Two electrons of parallel spin share a planar harmonic trap, stiffer along $y$. A trial function for their separation $(x,y)$ is given three nodal lines; the true ground state has one. Let $\varepsilon$ be the lowest energy of relative motion inside one wedge, with the wave function zero on its edges. The energies can be ranked without solving for them.

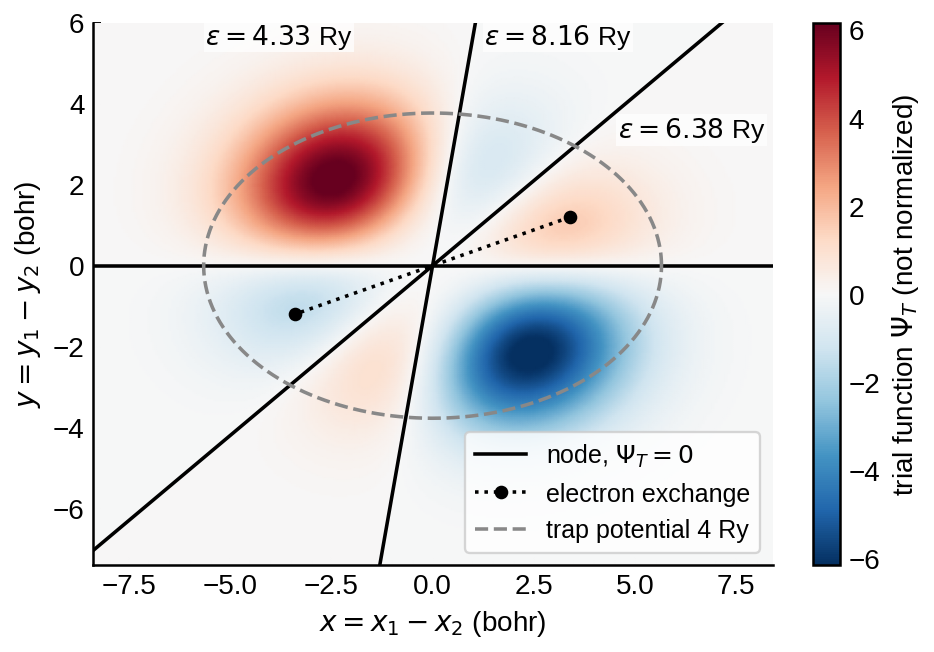

**Exchange.** The dotted line joins $\mathbf r$ to $-\mathbf r$. The colour flips but the potential does not, so opposite wedges share one $\varepsilon$. Three values remain.

**Turning.** Follow the dashed contour from the $x$ axis up to the $y$ axis: it draws closer to the origin. At fixed distance $r$, the trap potential therefore rises with angle. Take the lowest state of the steep narrow wedge and turn it clockwise by $40^\circ$, into the wedge resting on the $x$ axis. Kinetic energy and repulsion stay the same, and the trap energy falls. Hence

$$\varepsilon_{0\text{–}40}<\varepsilon_{40\text{–}80}.$$

**Widening.** Reflect $x\to-x$. The wedge $0$–$40^\circ$ lands on $140$–$180^\circ$, inside the broad upper-left wedge. More room lowers the minimum:

$$\varepsilon_{80\text{–}180}<\varepsilon_{0\text{–}40}.$$

**Test.** Read the three labels clockwise from the upper left. The proof requires lowest, highest, middle. Their differences add the sizes: which step is worth more, turning or widening?